\section*{Lateral dose limit of a balanced superjunction}

\subsection*{Problem}

A drift region of length $L$ consists of alternating n and p pillars, each of full width $w$ and doping $N$. The pillars are fully depleted, and the magnitude of the lateral field may not exceed a prescribed allowance $E_{x,\max}$.

(a) Find the peak lateral field and the limit on the pillar dose $Nw$ from Gauss's law, for a field that does not vary along the pillars.

(b) Derive the limit independently by solving Poisson's equation between two equipotential planes, and establish in what sense it is independent of $L$.

(c) State what each route assumes.

(d) Evaluate the limit for a model of 4H-SiC multi-epitaxial pillars with $w=2.5\,\mu\mathrm{m}$.

\subsection*{Conventions and common premises}

SI units are used and $q>0$ is the elementary charge. The coordinate $x$ runs across the pillars, $y$ along them in the direction of the drift length, and $z$ along the stripes that they form in plan view. The field and the potential obey $\mathbf{E}=-\nabla\phi$ and $\nabla\cdot(\varepsilon\mathbf{E})=\rho$. The dose $Nw$ is the number of dopants in one pillar per unit area of its side wall. Both routes start from four premises.

\begin{description}
\item[P1, geometry.] The pillars are straight stripes, uniform in $z$, and repeat without end in $x$ with period $2w$. An n pillar occupies $0<x<w$ and a p pillar $-w<x<0$. The junctions are abrupt and carry no sheet charge.
\item[P2, depletion and balance.] The net donor density of the n pillars and the net acceptor density of the p pillars are uniform and both equal to $N$. All dopants are ionised and no mobile carriers are present.
\item[P3, medium.] The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is a constant scalar, the same in both kinds of pillar.
\item[P4, no lateral bias.] The potential has the period of the structure: $\phi(x+2w,y)=\phi(x,y)$.
\end{description}

By P1 and P2 the charge density in one period is
\begin{equation}
\rho(x)=\begin{cases}+qN, & 0<x<w,\\ -qN, & -w<x<0.\end{cases}
\label{eq:rho}
\end{equation}
By P1 and P3 the potential and both field components are continuous across each junction. As an abbreviation we define the field
\begin{equation}
E_0=\frac{qNw}{2\varepsilon}.
\label{eq:E0}
\end{equation}

\subsection*{(a) First route: Gauss's law and the voltage across a period}

\paragraph{Step 1. The longitudinal field.}
This route adds premise A: the field does not depend on $y$. An electrostatic field has no curl, so
\begin{equation}
\frac{\partial E_y}{\partial x}=\frac{\partial E_x}{\partial y}=0 .
\end{equation}
Thus $E_y$ depends on neither coordinate. We write $E_y=-E_L$, where the constant $E_L$ is the potential rise per unit length along the pillars.

\paragraph{Step 2. Flux through a box.}
Take a rectangular box with one face of area $S$ in the junction plane $x=0$ and the opposite face at $x$. No flux crosses the faces normal to $z$. The fluxes through the two faces normal to $y$ cancel because $E_y$ is constant. For a box in the n pillar, Gauss's law gives
\begin{equation}
\varepsilon S\,[E_x(x)-E_x(0)]=qNSx,\qquad 0\le x\le w .
\end{equation}
For a box in the p pillar the junction plane is the right-hand face and the enclosed charge is negative:
\begin{equation}
\varepsilon S\,[E_x(0)-E_x(x)]=-qNS|x|,\qquad -w\le x\le 0 .
\end{equation}
The two statements combine into
\begin{equation}
E_x(x)=E_x(0)+\frac{qN}{\varepsilon}\,|x|,\qquad |x|\le w .
\label{eq:gauss}
\end{equation}
This has $E_x(w)=E_x(-w)$, as periodicity requires, for any value of the constant $E_x(0)$.

\paragraph{Step 3. The constant.}
By P4 the voltage across one period is zero. Integration of \eqref{eq:gauss} gives
\begin{equation}
0=\int_{-w}^{w}E_x\,dx=2wE_x(0)+\frac{qNw^2}{\varepsilon},
\end{equation}
so that $E_x(0)=-qNw/(2\varepsilon)=-E_0$. The lateral field is therefore the triangular wave
\begin{equation}
E_x^{\mathrm{A}}(x)=-E_0\left(1-\frac{2|x|}{w}\right),\qquad |x|\le w ,
\label{eq:triangle}
\end{equation}
where the superscript marks premise A. The negative sign at $x=0$ means that the field points from the n pillar into the p pillar. The field vanishes on the centre planes $x=\pm w/2$. Each junction thus receives the flux of half a pillar, with charge $qNw/2$ per unit wall area, which accounts for the factor 2 in \eqref{eq:E0}.

\paragraph{Step 4. The potential.}
Up to a constant, the potential belonging to this field is
\begin{equation}
\phi(x,y)=E_Ly+\frac{qN}{2\varepsilon}\,x\,(w-|x|),\qquad |x|\le w .
\end{equation}
At equal $y$ the centre of an n pillar lies above the centre of a p pillar in potential by
\begin{equation}
\Delta\phi=\frac{qNw^2}{4\varepsilon}=\frac{E_0w}{2}.
\label{eq:dphi}
\end{equation}

\paragraph{Step 5. The dose limit.}
The bracket in \eqref{eq:triangle} runs linearly from $1$ at $x=0$ to $-1$ at $x=\pm w$. The magnitude of the lateral field therefore peaks on the junctions, with the value $E_0$. The requirement $E_0\le E_{x,\max}$ is equivalent to
\begin{equation}
\boxed{\,Nw\le\frac{2\varepsilon E_{x,\max}}{q}\,}
\label{eq:limit}
\end{equation}
Neither the length of the pillars nor the longitudinal field $E_L$ appears in this limit.

\subsection*{(b) Second route: Fourier solution at finite length}

\paragraph{Step 1. The boundary-value problem.}
This route replaces premise A by premise B: the pillars fill $0<y<L$ and end on two equipotential planes, which represent a p$^+$ layer at $y=0$ and an n$^+$ layer at $y=L$. The problem is
\begin{equation}
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=-\frac{\rho(x)}{\varepsilon},\qquad \phi(x,0)=0,\qquad \phi(x,L)=V .
\label{eq:poisson}
\end{equation}
Here $V>0$ is the whole electrostatic potential difference in the blocking direction, including any built-in part. In this route $E_L$ stands for $V/L$.

\paragraph{Step 2. Modes of the charge.}
Let $k_m=m\pi/w$ with $m=1,2,\dots$ The density \eqref{eq:rho} is odd in $x$, so its Fourier series has neither a constant term nor cosine terms. Its sine coefficients are
\begin{equation}
\rho_m=\frac{2}{w}\int_0^w qN\sin k_mx\,dx=\frac{2qN}{\pi m}\left[1-(-1)^m\right],
\end{equation}
which is $4qN/(\pi m)$ for odd $m$ and zero for even $m$.

\paragraph{Step 3. Modes of the potential.}
By P4 the potential has the expansion
\begin{equation}
\phi=a_0(y)+\sum_{m\ge1}\left[a_m(y)\cos k_mx+f_m(y)\sin k_mx\right].
\end{equation}
Multiply \eqref{eq:poisson} by each mode and integrate over a period. Two integrations by parts in $x$ leave no boundary terms, because $\phi$ and $\partial\phi/\partial x$ are continuous and periodic. The result is
\begin{equation}
a_0''=0,\qquad a_m''-k_m^2a_m=0,\qquad f_m''-k_m^2f_m=-\frac{\rho_m}{\varepsilon}.
\end{equation}
The boundary values do not depend on $x$. Hence $a_0=Vy/L$, and every $a_m$ and $f_m$ with $m\ge1$ vanishes at both ends.

A solution of the homogeneous equation that vanishes at $y=0$ is a multiple of $\sinh k_my$, and it vanishes at $y=L$ as well when that multiple is zero and in no other case. So all $a_m$ with $m\ge1$ and all $f_m$ with even $m$ are zero, and the remaining $f_m$ are unique. For odd $m$ a particular solution is the constant $\rho_m/(\varepsilon k_m^2)$. Adding the homogeneous solution that is symmetric about $y=L/2$ and cancels this constant at the ends gives
\begin{equation}
f_m(y)=\frac{4qN}{\pi m\varepsilon k_m^2}\,g_m(y),\qquad
g_m(y)=1-\frac{\cosh k_m(y-L/2)}{\cosh(k_mL/2)} .
\label{eq:modes}
\end{equation}

\paragraph{Step 4. The field.}
Differentiating a mode brings a factor $k_m$, and
\begin{equation}
\frac{4qN}{\pi m\varepsilon k_m}=\frac{4qNw}{\pi^2\varepsilon m^2}=\frac{8E_0}{\pi^2m^2}.
\end{equation}
The two components are therefore
\begin{equation}
E_x=-\frac{8E_0}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{g_m(y)\cos k_mx}{m^2},
\label{eq:Ex}
\end{equation}
\begin{equation}
E_y=-E_L+\frac{8E_0}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{s_m(y)\sin k_mx}{m^2},\qquad
s_m(y)=\frac{\sinh k_m(y-L/2)}{\cosh(k_mL/2)} .
\label{eq:Ey}
\end{equation}
For $0\le y\le L$ we have $0\le g_m<1$ and $|s_m|<1$. The terms of both sums are thus bounded by $1/m^2$, and the series converge uniformly by the Weierstrass test, which justifies differentiating term by term. The voltage $V$ is absent from \eqref{eq:Ex}.

\paragraph{Step 5. The peak.}
Each $g_m$ is largest at $y=L/2$, and $|\cos k_mx|\le1$. Consequently
\begin{equation}
|E_x(x,y)|\le\frac{8E_0}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{g_m(L/2)}{m^2}.
\end{equation}
Equality holds at $y=L/2$ on every junction, since all the cosines equal $1$ at $x=0$ and all equal $-1$ at $x=\pm w$. The right-hand side is therefore the maximum over the whole drift region. Removing the even terms from Euler's sum $\sum_{m\ge1}m^{-2}=\pi^2/6$ leaves
\begin{equation}
\sum_{m\ \mathrm{odd}}\frac{1}{m^2}=\left(1-\frac14\right)\frac{\pi^2}{6}=\frac{\pi^2}{8}.
\label{eq:euler}
\end{equation}
With this sum the peak becomes
\begin{equation}
\max|E_x|=\eta E_0,\qquad
\eta=1-\frac{8}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{1}{m^2\cosh(m\pi L/2w)} .
\label{eq:eta}
\end{equation}

\paragraph{Step 6. Dependence on length.}
The factor $\eta$ is positive because every $g_m(L/2)$ is positive. It increases with $L/w$ because every hyperbolic cosine in \eqref{eq:eta} does. Keeping the first term of the sum gives a lower bound on $1-\eta$. Replacing every hyperbolic cosine by the first and using \eqref{eq:euler} gives an upper bound:
\begin{equation}
\frac{8}{\pi^2\cosh(\pi L/2w)}<1-\eta<\frac{1}{\cosh(\pi L/2w)} .
\label{eq:bounds}
\end{equation}
Hence $\eta<1$ at every finite length, and $\eta\to1$ as $L/w\to\infty$.

\paragraph{Step 7. The dose limit.}
At a given length the requirement $\max|E_x|\le E_{x,\max}$ is equivalent to
\begin{equation}
Nw\le\frac{2\varepsilon E_{x,\max}}{q\,\eta}.
\label{eq:finite}
\end{equation}
Since $\eta<1$, any dose up to $2\varepsilon E_{x,\max}/q$ satisfies \eqref{eq:finite} at every length. Any larger dose has $E_0>E_{x,\max}$, and since $\eta\to1$ it violates \eqref{eq:finite} once the pillars are long enough. The allowance is therefore respected for all drift lengths together under the necessary and sufficient condition
\begin{equation}
\boxed{\,Nw\le\frac{2\varepsilon E_{x,\max}}{q}\,}
\end{equation}
This is the limit \eqref{eq:limit}, obtained without any result of part (a).

\subsection*{(c) What each route assumes}

\paragraph{The first route.}
It uses P1 to P4 and premise A. Premise A removes the net flux through the faces normal to $y$, so that all the flux of the donors reaches the acceptors laterally. The route contains no end planes, and the absence of $L$ from its answer is a consequence of this premise. P4 is needed separately: a uniform lateral field added to \eqref{eq:triangle} would still satisfy Gauss's law, and would raise the peak by its own magnitude.

Balance is a condition for this route to have a solution. Let the n pillars have doping $N_D$ and width $w_n$, and the p pillars $N_A$ and $w_p$. Gauss's law makes $E_x$ change by $q(N_Dw_n-N_Aw_p)/\varepsilon$ over a period, so a periodic field requires $N_Dw_n=N_Aw_p$. Equal widths are not required. With a common dose $D$, the field rises linearly by $qD/\varepsilon$ across the n pillar and falls linearly by the same amount across the p pillar. Its mean lies midway between its extremes and is zero by P4, so the peak is $qD/(2\varepsilon)$ and \eqref{eq:limit} holds with $D$ in place of $Nw$.

\paragraph{The second route.}
It uses P1 to P4 and premise B, and places no restriction on $L/w$. The end planes must be flat and equipotential, which makes each lateral mode vanish there and sets $E_x=0$ on both planes. Equal widths enter through the coefficients $\rho_m$, which make all modes of $E_x$ peak together on the junctions.

Balance enters through the equation $a_0''=0$. For equal widths and $N_D\ne N_A$, the charge is a square wave of amplitude $q(N_D+N_A)/2$ plus the constant $q(N_D-N_A)/2$. The lateral field is then still \eqref{eq:Ex}, with $N=(N_D+N_A)/2$. The constant changes $a_0$ and, at fixed $V$, adds to $E_y$ the term
\begin{equation}
\delta E_y=\frac{q(N_D-N_A)}{2\varepsilon}\left(y-\frac{L}{2}\right),
\end{equation}
whose magnitude at the ends grows in proportion to $L$. Balance removes this term.

\paragraph{Where premise A follows from premise B.}
The triangular wave \eqref{eq:triangle} is even and has zero mean. Its cosine coefficients are
\begin{equation}
\frac{2}{w}\int_0^wE_x^{\mathrm{A}}\cos k_mx\,dx=-\frac{4E_0}{\pi^2m^2}\left[1-(-1)^m\right],
\end{equation}
so it is the series \eqref{eq:Ex} with every $g_m$ replaced by $1$. Let $d=L/2-|y-L/2|$ be the distance to the nearer end plane. The inequalities $e^u/2<\cosh u\le e^u$ for $u\ge0$ give $1-g_m<2e^{-k_md}\le2e^{-\pi d/w}$. With \eqref{eq:euler} it follows that
\begin{equation}
\left|E_x-E_x^{\mathrm{A}}\right|<2E_0\,e^{-\pi d/w}.
\label{eq:ends}
\end{equation}
Since $|s_m|<1-g_m$, the same bound holds for $|E_y+E_L|$. The field of the second route thus approaches that of the first exponentially with distance from the ends, on the scale $w/\pi$.

\paragraph{What both routes take as given.}
Both take full depletion as a premise, and both take $E_{x,\max}$ as a prescribed limit on one component of the field. The second route supplies a sufficient condition that connects these two inputs with the bias and with the total field. In \eqref{eq:Ex} and \eqref{eq:Ey}, mode $m$ contributes $8E_0/(\pi^2m^2)$ times the vector $(-g_m\cos k_mx,\ s_m\sin k_mx)$, whose length is less than $1$. The triangle inequality and \eqref{eq:euler} then give
\begin{equation}
E_y<-E_L+E_0,\qquad |\mathbf{E}|<E_L+E_0 .
\label{eq:total}
\end{equation}
If $E_L\ge E_0$, the potential rises strictly from $y=0$ to $y=L$ along every line of constant $x$. It then has no interior maximum that could hold electrons and no interior minimum that could hold holes, which is consistent with P2. If also $E_L+E_0\le E_c$, where $E_c$ is a prescribed ceiling on the field magnitude, that ceiling is respected everywhere. Both conditions hold for
\begin{equation}
E_0L\le V\le(E_c-E_0)L .
\label{eq:window}
\end{equation}
This interval is non-empty for $E_0\le E_c/2$. With $E_{x,\max}=E_c/2$, the length-independent limit \eqref{eq:limit} becomes $Nw\le\varepsilon E_c/q$. Any dose within this limit has $E_0\le E_c/2$ and therefore admits such a bias.

\subsection*{(d) Numerical evaluation}

The 4H-SiC pillars are represented by a model with the given width $w=2.5\,\mu\mathrm{m}$, an assumed relative permittivity $\varepsilon_r=10$ and an assumed ceiling $E_c=2.5\,\mathrm{MV/cm}$. The epitaxial layers are taken to be aligned and equally doped, so that the stack satisfies P1 and P2. All values below belong to this model.

With $E_{x,\max}=E_c/2=1.25\,\mathrm{MV/cm}$, the limit \eqref{eq:limit} is
\begin{equation}
Nw\le 1.38 \times 10^{13}\,\mathrm{cm^{-2}},\qquad N\le 5.53 \times 10^{16}\,\mathrm{cm^{-3}} .
\end{equation}
The table gives $1-\eta$ from \eqref{eq:eta}, its upper bound from \eqref{eq:bounds}, and the largest doping that \eqref{eq:finite} admits at each length. That doping falls towards the length-independent limit as $L$ grows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$L/w$ & $L$ ($\mu$m) & $1-\eta$ & upper bound & largest $N$ (cm$^{-3}$)\\
\hline
1 & $2.5$ & $0.325$ & $0.399$ & $8.18 \times 10^{16}$\\
2 & $5$ & $0.0699$ & $0.0863$ & $5.94 \times 10^{16}$\\
4 & $10$ & $0.00303$ & $0.00373$ & $5.54 \times 10^{16}$\\
10 & $25$ & $2.44 \times 10^{-7}$ & $3.01 \times 10^{-7}$ & $5.53 \times 10^{16}$\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:ends}, the lateral fields of the two routes agree to within $0.01\,E_0$ at all points farther than $4.22\,\mu\mathrm{m}$ from both end planes.

The largest doping that \eqref{eq:finite} admits is plotted against $L$ for $w=2.5\,\mu\mathrm{m}$ and $E_{x,\max}=1.25\,\mathrm{MV/cm}$, together with the two bounds on it that follow from \eqref{eq:bounds}; the lower one, which keeps only the first mode in $1-\eta$, lies close to the full series. Short pillars admit more doping, but the curve falls quickly towards the limit of the first route, $5.53 \times 10^{16}\,\mathrm{cm^{-3}}$, and never crosses it. The excess over that limit is 7.5\,\% at $L=2w$ and 0.30\,\% at $L=4w$.

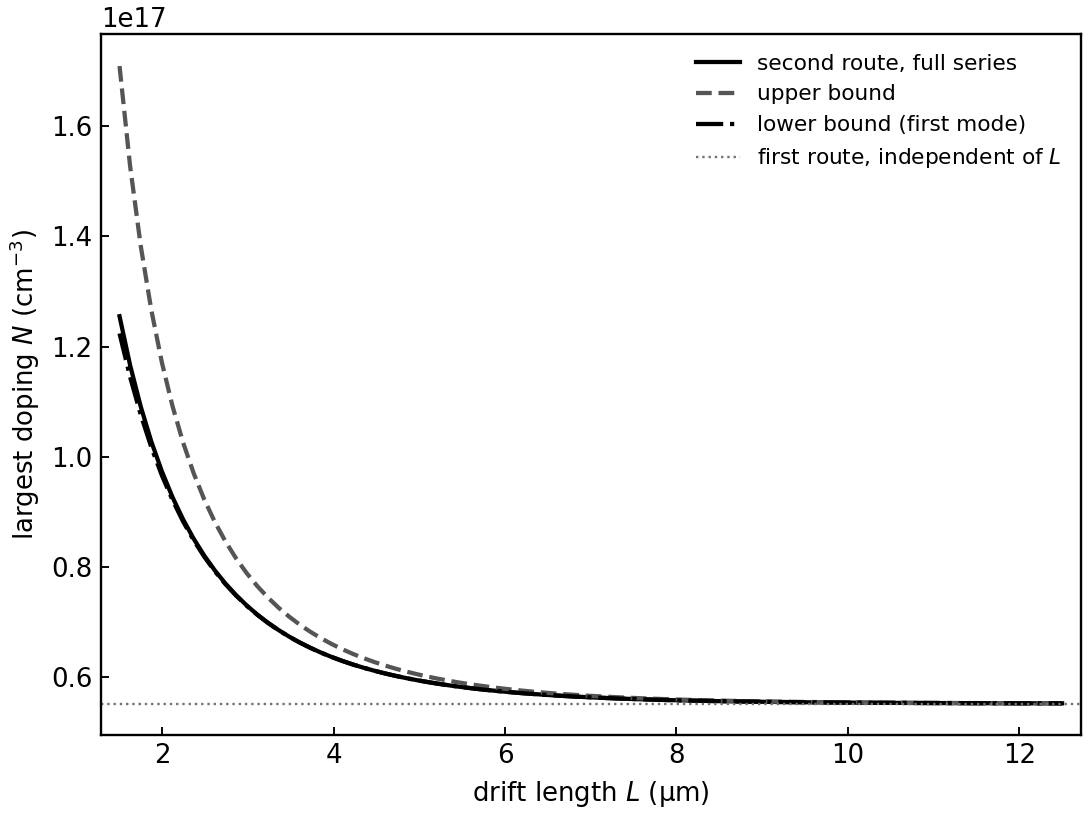

As a design within the limit, take an assumed doping $N=4 \times 10^{16}\,\mathrm{cm^{-3}}$ and an assumed length $L=25\,\mu\mathrm{m}$. The dose is $1.00 \times 10^{13}\,\mathrm{cm^{-2}}$, the field \eqref{eq:E0} is $E_0=0.905\,\mathrm{MV/cm}$, and the lateral potential difference \eqref{eq:dphi} is $113\,\mathrm{V}$. The interval \eqref{eq:window} runs from $2.26$ to $3.99\,\mathrm{kV}$. An assumed $V=3\,\mathrm{kV}$ lies inside it and gives $E_L=1.20\,\mathrm{MV/cm}$.

On a junction at $y=L/2$ every $s_m$ vanishes, so the field magnitude there is
\begin{equation}
\sqrt{E_L^2+\eta^2E_0^2}=1.50\,\mathrm{MV/cm}.
\end{equation}
At $x=w/2$, $y=0$, where the centre of an n pillar meets the p$^+$ plane, $E_x$ vanishes and \eqref{eq:Ey} gives the magnitude $E_L+\kappa E_0$, with
\begin{equation}
\kappa=\frac{8}{\pi^2}\sum_{j=0}^{\infty}\frac{(-1)^j}{(2j+1)^2}\tanh\frac{(2j+1)\pi L}{2w}=0.742.
\end{equation}
This magnitude is $1.87\,\mathrm{MV/cm}$ and exceeds the value at the middle of the junction, so in this design the lateral field and the total field peak at different points. Both values lie below the bound $E_L+E_0=2.10\,\mathrm{MV/cm}$ of \eqref{eq:total}, which in turn lies below $E_c$.